# Dark line printed by a π phase edge in proximity

## Statement

A clear mask carries a straight phase step of $\pi$ along the line $x=0$. It is illuminated at normal incidence with wavelength $\lambda$, and the resist plane lies a gap $g$ behind it. In the paraxial scalar model the intensity in that plane, normalized to the intensity under a clear mask without a step, is

$$
I(x)=2\left[C(v)^2+S(v)^2\right],\qquad v=x\sqrt{\frac{2}{\lambda g}},
$$

with the Fresnel integrals

$$
C(v)=\int_0^v\cos\frac{\pi u^2}{2}\,du,\qquad S(v)=\int_0^v\sin\frac{\pi u^2}{2}\,du .
$$

The intensity vanishes at the edge, and near it

$$
I(x)\simeq\frac{4x^2}{\lambda g}.
$$

Let the resist print a dark line where $I<T$. For every threshold $0<T<T_*$, with $T_*=2S(2)^2=$ 0.236, the dark region is one strip centred on the edge. Its width $w$ satisfies

$$
\sqrt{T\lambda g}\;\le\; w\;\le\;\frac{\sqrt{T\lambda g}}{\sqrt{1-\pi^2p^2/45}},\qquad p=\frac{T}{2\beta},\qquad \beta=1-\frac{\pi^2}{45}.
$$

Since $p\to0$ as $T\to0$, the low-threshold width is

$$
w\simeq w_0=\sqrt{T\lambda g}.
$$

## Premises and conventions

1. The light is monochromatic and is described by one scalar field. The time factor is $e^{-i\omega t}$, so a wave travelling towards the resist has the factor $e^{+ikz}$, where $k=2\pi/\lambda$.
2. The incident wave is plane, has unit amplitude and arrives along the mask normal, the $z$ axis.
3. The mask is thin and uniform along $y$. Both of its halves transmit the full amplitude. Apart from a common phase, its transmission is $t(x)=\operatorname{sgn}(x)$: $+1$ for $x>0$ and $-1$ for $x<0$.
4. The gap is empty, and waves reflected by the resist are left out.
5. Propagation is paraxial. For a component $e^{iqx}$, the longitudinal wave number $\sqrt{k^2-q^2}$ is replaced by $k-q^2/(2k)$.
6. The resist responds to the intensity in the single plane $z=g$. It is of positive tone: it remains where $I<T$ and is removed where $I>T$. Development moves no edge sideways.

The square root of $i$ is $\sqrt i=e^{i\pi/4}$. The width $w$ is the full distance between the two points at which $I=T$.

## Proof

### 1. The propagation kernel

By premise 5, crossing the gap multiplies the component $e^{iqx}$ by $e^{ikg}e^{-iaq^2}$, where

$$
a=\frac{g}{2k}=\frac{\lambda g}{4\pi}.
$$

The common factor $e^{ikg}$ has modulus one and is dropped. To keep all integrals convergent, a damping factor $e^{-\varepsilon q^2}$ with $\varepsilon>0$ is added, and $\varepsilon\to0$ is taken at the end. With $b=\varepsilon+ia$, the multiplier $e^{-bq^2}$ corresponds to convolution with

$$
h_\varepsilon(s)=\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{iqs-bq^2}\,dq .
$$

Completing the square gives

$$
iqs-bq^2=-b\left(q-\frac{is}{2b}\right)^2-\frac{s^2}{4b}.
$$

Since $\operatorname{Re}b>0$, the Gaussian integral equals $\sqrt{\pi/b}$, and therefore

$$
h_\varepsilon(s)=\frac{1}{\sqrt{4\pi b}}\,e^{-s^2/(4b)} .
$$

This kernel is even in $s$ and absolutely integrable. When $\varepsilon\to0$, $b$ tends to $ia$. Because $4\pi ia=i\lambda g$ and $-1/(4ia)=i\pi/(\lambda g)$, the kernel tends to

$$
h(s)=\frac{1}{\sqrt{i\lambda g}}\,\exp\left(\frac{i\pi s^2}{\lambda g}\right),
$$

uniformly on every bounded interval of $s$.

### 2. The field behind the step

The damped field is the convolution of the mask transmission with $h_\varepsilon$. Setting $s=x-x'$ gives

$$
U_\varepsilon(x)=\int_{-\infty}^{\infty}\operatorname{sgn}(x')\,h_\varepsilon(x-x')\,dx'
=\int_{-\infty}^{x}h_\varepsilon(s)\,ds-\int_x^{\infty}h_\varepsilon(s)\,ds .
$$

Split both integrals at $s=0$. The integrals over the two half-lines cancel because $h_\varepsilon$ is even, while the pieces between $0$ and $x$ add:

$$
U_\varepsilon(x)=2\int_0^x h_\varepsilon(s)\,ds .
$$

The remaining interval is bounded, so the limit $\varepsilon\to0$ may be taken under the integral:

$$
U(x)=\frac{2}{\sqrt{i\lambda g}}\int_0^x\exp\left(\frac{i\pi s^2}{\lambda g}\right)ds .
$$

### 3. The intensity

Substitute $s=u\sqrt{\lambda g/2}$. The exponent becomes $i\pi u^2/2$, the upper limit becomes $v=x\sqrt{2/(\lambda g)}$, and $ds=\sqrt{\lambda g/2}\,du$. Hence

$$
U(x)=\sqrt{\frac{2}{i}}\left[C(v)+iS(v)\right].
$$

A clear mask without a step has $t=1$, which is the component $q=0$. Its multiplier is one, so its intensity in the resist plane is one. Thus $|U|^2$ is already normalized as stated, and

$$
I=|U|^2=2\left[C(v)^2+S(v)^2\right].
$$

Both Fresnel integrals vanish at $v=0$, which gives $I=0$ at the edge. Both are odd, so $I$ is even in $x$. Both tend to $1/2$ as $v\to\infty$, so $I\to1$ far from the edge.

### 4. Bounds near the edge

The squared modulus of $C+iS$ can be written as a double integral:

$$
C(v)^2+S(v)^2=\int_0^v\!\!\int_0^v\cos\left[\frac{\pi}{2}(u^2-r^2)\right]du\,dr .
$$

For every real $\theta$, $1-\theta^2/2\le\cos\theta\le1$. With $\theta=\pi(u^2-r^2)/2$, the upper bound integrates to $v^2$. The lower bound requires

$$
\int_0^v\!\!\int_0^v(u^2-r^2)^2\,du\,dr
=\left(\frac25-\frac29\right)v^6=\frac{8}{45}v^6 .
$$

Its prefactor is $\pi^2/8$. Therefore, for $v\ge0$,

$$
2v^2\left(1-\frac{\pi^2v^4}{45}\right)\le I\le 2v^2 .
$$

Dividing by $2v^2$ and letting $v\to0$ shows that $I/(2v^2)\to1$. Since $2v^2=4x^2/(\lambda g)$, this proves the parabolic profile near the edge.

### 5. The dark region is a single strip

By symmetry it is enough to consider $v\ge0$. Differentiating $I$ gives

$$
\frac{dI}{dv}=4\left[C(v)\cos\frac{\pi v^2}{2}+S(v)\sin\frac{\pi v^2}{2}\right]
=4\int_0^v\cos\left[\frac{\pi}{2}(v^2-u^2)\right]du .
$$

For $0<v\le1$ the argument of the cosine lies between $0$ and $\pi/2$. The cosine is positive except possibly at one endpoint, so $I$ increases strictly on $0\le v\le1$.

For $v\ge1$, a lower bound on $S$ is enough, because $I\ge2S^2$. With $\tau=u^2$,

$$
S(v)=\frac12\int_0^{v^2}\frac{\sin(\pi\tau/2)}{\sqrt\tau}\,d\tau .
$$

The sine has alternating lobes, each of length 2 in $\tau$. Their weight $1/\sqrt\tau$ decreases, so the area of each lobe is smaller in magnitude than that of the preceding one. This gives three cases:

- For $1\le v\le\sqrt2$, the integrand is nonnegative and $S(v)\ge S(1)$.
- For $\sqrt2\le v\le2$, the integrand is nonpositive and $S(v)\ge S(2)$.
- For $v\ge2$, the added lobes start with a positive one, and each negative lobe is smaller than the positive lobe before it. Thus $S(v)\ge S(2)$ again.

Numerical integration gives $S(1)=$ 0.438 and $S(2)=$ 0.343, so $S(2)$ is the smaller value. Consequently,

$$
I(v)\ge2S(2)^2=T_*\qquad\text{for all }v\ge1 .
$$

Take $0<T<T_*$. No point with $v\ge1$ is dark. On $0\le v\le1$ the intensity rises continuously and strictly from zero to a value of at least $T_*$. It therefore crosses $T$ once, at a coordinate $v_T<1$. The dark region is $|v|<v_T$, and its width is

$$
w=2v_T\sqrt{\frac{\lambda g}{2}}=v_T\sqrt{2\lambda g}.
$$

### 6. The printed width

Apply the bounds of step 4 at $v_T$, where $I=T$. The upper bound gives $T\le2v_T^2$, and hence

$$
w=v_T\sqrt{2\lambda g}\ge\sqrt{T\lambda g}=w_0 .
$$

For the other side, $v_T<1$ implies $1-\pi^2v_T^4/45>\beta$. Since $\pi^2<10$, $\beta>7/9$ is positive. The lower intensity bound then gives $T>2\beta v_T^2$, or

$$
v_T^2<\frac{T}{2\beta}=p .
$$

Here $T<T_*<1$ and $\beta>7/9$, so $p<9/14<1$ and $1-\pi^2p^2/45$ is positive. Using $v_T^4<p^2$ in the lower intensity bound gives

$$
T\ge2v_T^2\left(1-\frac{\pi^2p^2}{45}\right).
$$

Solving for $v_T$ and multiplying by $\sqrt{2\lambda g}$ yields the upper bound on $w$ in the statement. Both bounds have ratio one to $w_0$ in the limit $T\to0$. This completes the proof.

## Consequences

**Scaling with gap and wavelength.** The crossing coordinate $v_T$ depends on $T$ alone. At fixed threshold, the full model width $w=v_T\sqrt{2\lambda g}$ is therefore proportional to $\sqrt{\lambda g}$. Four times the gap gives twice the linewidth. This scaling does not require the parabolic approximation.

**Control by dose.** Let $D$ be the dose under a clear mask without a step, and let $D_c$ be the dose at which the resist is just removed. Then $T=D_c/D$, and the low-threshold width becomes

$$
w_0=\sqrt{\frac{\lambda gD_c}{D}} .
$$

Taking the logarithmic differential gives

$$
\frac{dw_0}{w_0}=\frac12\left(\frac{d\lambda}{\lambda}+\frac{dg}{g}+\frac{dD_c}{D_c}-\frac{dD}{D}\right).
$$

A higher dose narrows the line, while a larger gap widens it.

**Slope at the line edge.** The parabolic profile has $dI/dx=8x/(\lambda g)$. At its right-hand threshold point, $x=w_0/2$, the slope is

$$
\left.\frac{dI}{dx}\right|_{w_0/2}=4\sqrt{\frac{T}{\lambda g}} .
$$

At fixed $T$, increasing the gap therefore lowers this slope as $1/\sqrt g$.

**Role of the phase angle.** Replace the transmission on the left by $e^{i\varphi}$ and keep $+1$ on the right. Then

$$
t(x)=\frac{1+e^{i\varphi}}{2}+\frac{1-e^{i\varphi}}{2}\operatorname{sgn}(x).
$$

The constant part propagates with multiplier one, and the sign function contributes zero at $x=0$. Hence

$$
I(0)=\left|\frac{1+e^{i\varphi}}{2}\right|^2=\cos^2\frac{\varphi}{2}.
$$

The intensity at the edge vanishes for $\varphi=\pi$. For another phase angle, the point $x=0$ remains dark if $\cos^2(\varphi/2)<T$.

## Numerical illustration

Consider X-rays of wavelength $\lambda=$ 1 nm, a gap $g=$ 10 μm and a threshold $T=$ 0.2. The mask is the ideal lossless $\pi$ step of premise 3. The threshold lies below $T_*$, so the model prints a single line.

The full Fresnel profile and the parabola $4x^2/(\lambda g)$ nearly coincide up to the threshold $T=$ 0.2, and farther from the edge the parabola rises above the full profile. Both intensities are plotted against the position $x$ in the resist plane, with $\lambda=$ 1 nm and $g=$ 10 μm held fixed. The printed line is the strip around $x=0$ where the full profile lies below the threshold.

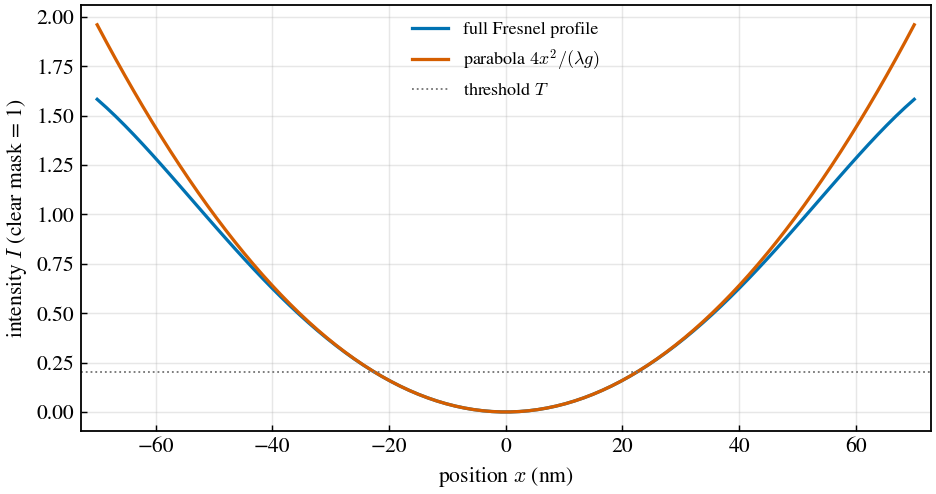

The diffraction length is

$$
\sqrt{\lambda g}=100\ \text{nm},
$$

and the low-threshold formula gives

$$
w_0=\sqrt{T\lambda g}=44.72\ \text{nm}.
$$

For comparison, the full condition $2[C(v_T)^2+S(v_T)^2]=T$ is solved with the power series obtained by integrating the cosine and sine series term by term:

$$
C(v)\simeq v-\frac{\pi^2v^5}{2!\,2^2\,5}+\frac{\pi^4v^9}{4!\,2^4\,9},
$$

$$
S(v)\simeq\frac{\pi v^3}{2\cdot3}-\frac{\pi^3v^7}{3!\,2^3\,7}+\frac{\pi^5v^{11}}{5!\,2^5\,11}.
$$

The root is $v_T=$ 0.3166. Direct numerical integration of $C$ and $S$ at this root reproduces the threshold. The results are:

| Quantity | Value |
|---|---:|
| Lower bound on width, $w_0$ | 44.72 nm |
| Width from the full Fresnel profile, $w$ | 44.77 nm |
| Upper bound on width | 44.80 nm |
| Slope of the parabolic profile at $w_0/2$ | 0.0179 per nm |

The full-profile line is wider than the low-threshold estimate by 0.049 nm. Under the stated premises, the phase edge prints a dark line of width **44.8 nm**.